\section*{Long-range dispersion from a single geminal}

\subsection*{Statement}

Hartree atomic units are used. Atom B lies at distance $R$ from atom A along $+z$. Electron 1 belongs to A and electron 2 to B; $\mathbf r_1=(x_1,y_1,z_1)$ is measured from A and $\mathbf r_2=(x_2,y_2,z_2)$ from B. The orbitals $\varphi_a,\varphi_b$ are real, normalised, bounded, exponentially decaying s-type ground states of $h_a,h_b$, where $h=-\tfrac12\nabla^2+v(r)$ with a local potential $v$. Their energies are $e_a,e_b$. Put
\begin{equation}
\Phi=\varphi_a(1)\varphi_b(2),\quad H_0=h_a(1)+h_b(2),\quad E_0=e_a+e_b,\quad a=\langle x_1^2\rangle,\quad b=\langle x_2^2\rangle ,
\end{equation}
where $\langle\cdot\rangle$ is the average over $\Phi^2$. The projector $Q=(1-|\varphi_a\rangle\langle\varphi_a|)(1-|\varphi_b\rangle\langle\varphi_b|)$ keeps simultaneous excitations of both atoms. The interaction $V$ is $1/r_{12}$ plus a constant and terms that depend on one electron. The dispersion energy is the minimum over real $\chi=Q\chi$ of the Hylleraas functional
\begin{equation}
J[\chi]=\langle\chi|H_0-E_0|\chi\rangle+2\langle\chi|V|\Phi\rangle .
\end{equation}

\textbf{Result.} For $\chi=t\,Q\,r_{12}\Phi$, with $t$ optimised at each $R$, the energy tends to $-C_6^{\rm lin}/R^6$, where
\begin{equation}
C_6^{\rm lin}=\frac{4a^2b^2}{a+b}.
\end{equation}
The full dipole form $\chi=t\,(x_1x_2+y_1y_2-2z_1z_2)\Phi$ gives
\begin{equation}
C_6^{\rm dip}=\frac{12a^2b^2}{a+b}=3\,C_6^{\rm lin}.
\end{equation}
For a Slater geminal $e^{-\gamma r_{12}}$ on two hydrogen atoms with $0<\gamma<1$, the energy decays exponentially if $t$ is a nonzero constant, and as $R^{-6}$ if $t$ is optimised at each $R$.

\subsection*{First derivation: gradients and minimisation}

Let $\mathbf s=\mathbf r_2-\mathbf r_1$. Then $r_{12}=\sqrt{(R+s_z)^2+s_x^2+s_y^2}$, and
\begin{equation}
r_{12}=R+s_z+\frac{s_x^2+s_y^2}{2R}+\rho,\qquad |\rho|\le c\,\frac{|\mathbf s|^3}{R^2},\qquad |\nabla\rho|\le c\,\frac{|\mathbf s|^2}{R^2}.
\end{equation}
Taylor's theorem gives the bounds for $|\mathbf s|<R/2$. For $|\mathbf s|\ge R/2$ they hold because each term on its own obeys them.

Acting on $F\Phi$, the projector replaces $F$ by $F$ minus its average over electron 1, minus its average over electron 2, plus its average over both. Terms that depend on one electron vanish. The products $x_1x_2$ and $y_1y_2$ are unchanged, since $x$ and $y$ average to zero in an s orbital. Hence
\begin{equation}
Q\,r_{12}\Phi=F\Phi,\qquad F=-\frac{x_1x_2+y_1y_2}{R}+O(R^{-2}).
\end{equation}
The same expansion of the interaction gives
\begin{equation}
Q\,V\Phi=\frac{G}{R^3}\Phi+O(R^{-4}),\qquad G=x_1x_2+y_1y_2-2z_1z_2 .
\end{equation}
Here the orders refer to the norm. The region $|\mathbf s|\ge R/2$ adds an exponentially small part, because $\Phi$ decays exponentially in $r_1+r_2\ge|\mathbf s|$ and $1/r_{12}^2$ is locally integrable.

For one electron, $h\varphi=e\varphi$ implies
\begin{equation}
\varphi\,(h-e)(f\varphi)=-\tfrac12\nabla\cdot(\varphi^2\nabla f).
\end{equation}
Multiplication by $f$ and integration by parts, done for both electrons, gives
\begin{equation}
\langle F\Phi|H_0-E_0|F\Phi\rangle=\tfrac12\left\langle|\nabla_1F|^2+|\nabla_2F|^2\right\rangle .
\end{equation}
The leading part of $F$ has $|\nabla_1F|^2=(x_2^2+y_2^2)/R^2$ and $|\nabla_2F|^2=(x_1^2+y_1^2)/R^2$. Therefore
\begin{equation}
D=\langle F\Phi|H_0-E_0|F\Phi\rangle=\frac{a+b}{R^2}+O(R^{-3}).
\end{equation}
In the coupling, mixed averages such as $\langle x_1y_1\rangle$ vanish, and $\langle x_1^2x_2^2\rangle=\langle y_1^2y_2^2\rangle=ab$. Thus
\begin{equation}
N=\langle F\Phi|V|\Phi\rangle=-\frac{2ab}{R^4}+O(R^{-5}).
\end{equation}
The functional is $J(t)=t^2D+2tN$. Its minimum lies at $t=-N/D$, which tends to $2ab/[(a+b)R^2]$, and equals
\begin{equation}
J_{\min}=-\frac{N^2}{D}=-\frac{4a^2b^2}{(a+b)R^6}+O(R^{-7}).
\end{equation}

For $\chi=tG\Phi$ the gradient average is $\langle|\nabla_1G|^2\rangle=(1+1+4)b=6b$, and likewise $6a$ for electron 2. So $D=3(a+b)$, while $N=6ab/R^3$ to leading order. The ratio $N^2/D$ is $12a^2b^2/[(a+b)R^6]$, which proves the second formula.

\subsection*{Second derivation: commutator and coupled oscillators}

Let $\mathbf n$ be the unit vector from A to B. For a function $f(|R\mathbf n+\mathbf r_2-\mathbf r_1|)$, the lowest term that depends on both electrons is
\begin{equation}
-\sum_{ij}r_{1i}r_{2j}\left[f''(R)\,n_in_j+\frac{f'(R)}{R}(\delta_{ij}-n_in_j)\right].
\end{equation}
With $f(R)=R$ the bracket is $(\delta_{ij}-n_in_j)/R$, so the geminal contains the two transverse products with equal weight. With $f(R)=1/R$ the interaction becomes $\sum_iT_ir_{1i}r_{2i}$, where $T_x=T_y=1/R^3$ and $T_z=-2/R^3$. Higher derivatives carry further powers of $1/R$, and the exponential decay of the orbitals keeps their moments finite.

Define normalised one-electron functions $|i_a\rangle=r_i\varphi_a/\sqrt a$ and $|i_b\rangle=r_i\varphi_b/\sqrt b$. Apart from its normalisation, the projected geminal tends to
\begin{equation}
|\Pi\rangle=\frac{|x_ax_b\rangle+|y_ay_b\rangle}{\sqrt2}.
\end{equation}
The mean excitation energy of $|x_a\rangle$ follows from a double commutator. Since $[h_a,x]=-\partial_x$, one has $[x,[h_a,x]]=1$. Its average in $\varphi_a$ equals $2\langle\varphi_a|x(h_a-e_a)x|\varphi_a\rangle$. Hence
\begin{equation}
\omega_a=\langle x_a|h_a-e_a|x_a\rangle=\frac1{2a},\qquad \omega_b=\frac1{2b}.
\end{equation}
By spherical symmetry the same values hold for $y$ and $z$. By reflection symmetry $H_0$ does not mix $|x_ax_b\rangle$, $|y_ay_b\rangle$ and $|z_az_b\rangle$. Each has energy $\omega_a+\omega_b$ above $\Phi$ and couples to $\Phi$ through $T_i\sqrt{ab}$.

Stationarity of $J$ in a space is the first-order perturbation equation projected on that space, and the stationary value is the corresponding second-order energy. In the space of the two transverse products, the combination orthogonal to $|\Pi\rangle$ does not couple to $\Phi$. The geminal energy is therefore the second-order energy of the whole transverse space.

This energy can be read from a solvable problem with the same data. A harmonic oscillator of unit mass and frequency $\omega_a=1/(2a)$ has first excitation energy $\omega_a$ and transition element $\langle0|q_a|1\rangle=1/\sqrt{2\omega_a}=\sqrt a$. The coupling $T_iq_aq_b$ links the ground state of two such oscillators to the state with one quantum in each. Its energy and matrix element agree with those above, so the second-order energies agree.

The normal frequencies $\Omega_\pm$ for one component satisfy
\begin{equation}
\Omega_+^2+\Omega_-^2=\omega_a^2+\omega_b^2,\qquad \Omega_+\Omega_-=\sqrt{\omega_a^2\omega_b^2-T_i^2}.
\end{equation}
The change in zero-point energy is thus
\begin{equation}
\Delta_i=\tfrac12\left[\sqrt{\omega_a^2+\omega_b^2+2\sqrt{\omega_a^2\omega_b^2-T_i^2}}-\omega_a-\omega_b\right].
\end{equation}
Expansion to second order in $T_i$ and insertion of the frequencies give
\begin{equation}
\Delta_i=-\frac{T_i^2}{4\omega_a\omega_b(\omega_a+\omega_b)}+O(T_i^4)
=-\frac{2a^2b^2}{a+b}\,T_i^2+O(T_i^4).
\end{equation}
For the linear geminal $T_x^2+T_y^2=2/R^6$, which yields $C_6^{\rm lin}=4a^2b^2/(a+b)$. With all three components the sum is $6/R^6$. The optimal amplitudes are then proportional to $T_i$, hence to $1:1:-2$, which is the full dipole form. Its coefficient is $12a^2b^2/(a+b)$.

\subsection*{What each route assumes}

Both routes assign each electron to its own atom and omit exchange. Both take spherical ground-state orbitals of local one-electron Hamiltonians, finite moments, an amplitude optimised at each $R$, and the limit $R\to\infty$.

The first route uses the orbital equation pointwise, to turn the excitation energy into an average of squared gradients. It needs control of the gradient of the remainder in $r_{12}$, and it finds the energy by explicit minimisation.

The second route uses the orbital equation inside an expectation value, together with the canonical commutator. It needs the three Cartesian products to be uncoupled by $H_0$ and the interaction to be bilinear at leading order. The oscillators replace the atoms in the second-order energy alone; no harmonic atomic potential is assumed.

\subsection*{Hydrogen with hydrogen}

For $\varphi=e^{-r}/\sqrt\pi$,
\begin{equation}
a=b=\frac43\int_0^\infty r^4e^{-2r}\,dr=1 .
\end{equation}
The linear geminal gives $C_6^{\rm lin}=2$ and the full dipole form gives $C_6^{\rm dip}=6$, in units of $E_{\rm h}a_0^6$.

A radially flexible trial function $\sum_{k,l=0}^{3}c_{kl}\,r_1^kr_2^l\,G\Phi$ gives a bound to compare with. Let
\begin{equation}
S_{kl}=\langle x^2r^{k+l}\rangle,\qquad K_{kl}=\tfrac12\langle r^{k+l}\rangle\left(1+\frac{k+l+kl}{3}\right),\qquad \sigma_{kl}=S_{k0}S_{l0},
\end{equation}
where $K_{kl}$ is half the average of $\nabla(xr^k)\cdot\nabla(xr^l)$. Minimisation of $J$ over the coefficients yields
\begin{equation}
C_6^{\rm flex}=6\,\sigma^{\rm T}(K\otimes S+S\otimes K)^{-1}\sigma=6.499.
\end{equation}
By the variational principle this is a lower bound to the full dispersion coefficient. The linear geminal therefore recovers at most 30.8\% of that coefficient.

\subsection*{Slater geminal}

Take the same hydrogen orbitals and $0<\gamma<1$. Since $r_{12}-R\to z_2-z_1$,
\begin{equation}
e^{\gamma R}\,Q\,e^{-\gamma r_{12}}\Phi\to(e^{\gamma z_1}-m)(e^{-\gamma z_2}-m)\Phi,\qquad
m(\gamma)=\langle e^{\gamma z}\rangle=\left(1-\frac{\gamma^2}{4}\right)^{-2}.
\end{equation}
The triangle inequality bounds $e^{\gamma(R-r_{12})}$ by $e^{\gamma(r_1+r_2)}$. For $\gamma<1$ the square of this bound is integrable with weight $\Phi^2$, so the limit also holds for the norm and the gradients. With $m'=dm/d\gamma$ and $M=m(2\gamma)$, the leading terms are
\begin{equation}
N=\frac{2m'^2e^{-\gamma R}}{R^3},\qquad D=\gamma^2M(M-m^2)\,e^{-2\gamma R}.
\end{equation}
For constant $t\ne0$, both terms of $t^2D+2tN$ decay exponentially. For optimised $t$ the exponentials cancel in $N^2/D$, and
\begin{equation}
C_6(\gamma)=\frac{4m'^4}{\gamma^2M(M-m^2)}
=\frac{2^{10}\,(1-\gamma^2)^4}{(1-\gamma^2/4)^8\,(8+\gamma^2)\,(32-24\gamma^2+\gamma^4)} .
\end{equation}
At an assumed exponent $\gamma=0.5\,a_0^{-1}$ this is 2.53 $E_{\rm h}a_0^6$. As $\gamma\to0$ it tends to 4, the contribution of $z_1z_2$. If $\gamma\to0$ is taken before $R\to\infty$, the projected geminal divided by $-\gamma$ becomes $Q\,r_{12}\Phi$, and the coefficient is 2. The two limits do not commute.

The optimised Slater geminal is compared with the linear geminal and the full dipole form for two hydrogen atoms, with $C_6(\gamma)$ plotted for the limit $R\to\infty$ at fixed $\gamma$. The Slater coefficient falls from 4 towards zero as $\gamma$ rises, and drops below the linear value at $\gamma\approx0.58\,a_0^{-1}$. It stays below the full dipole value throughout.

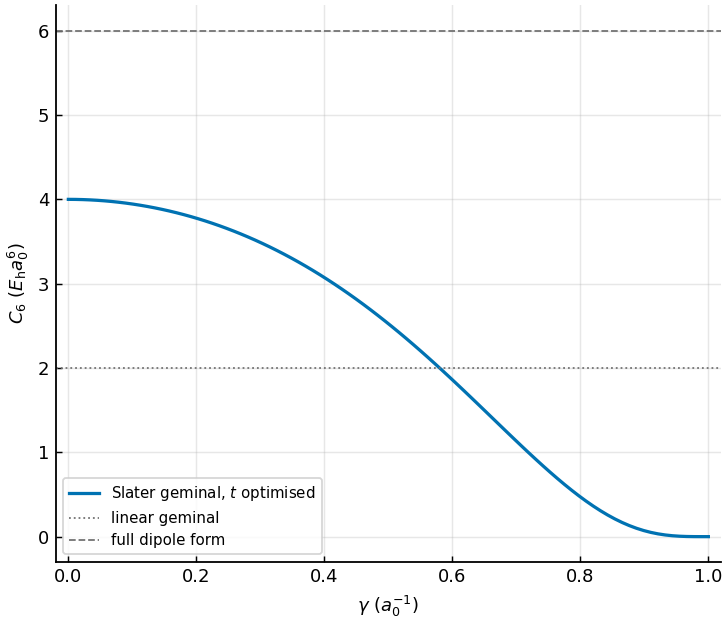

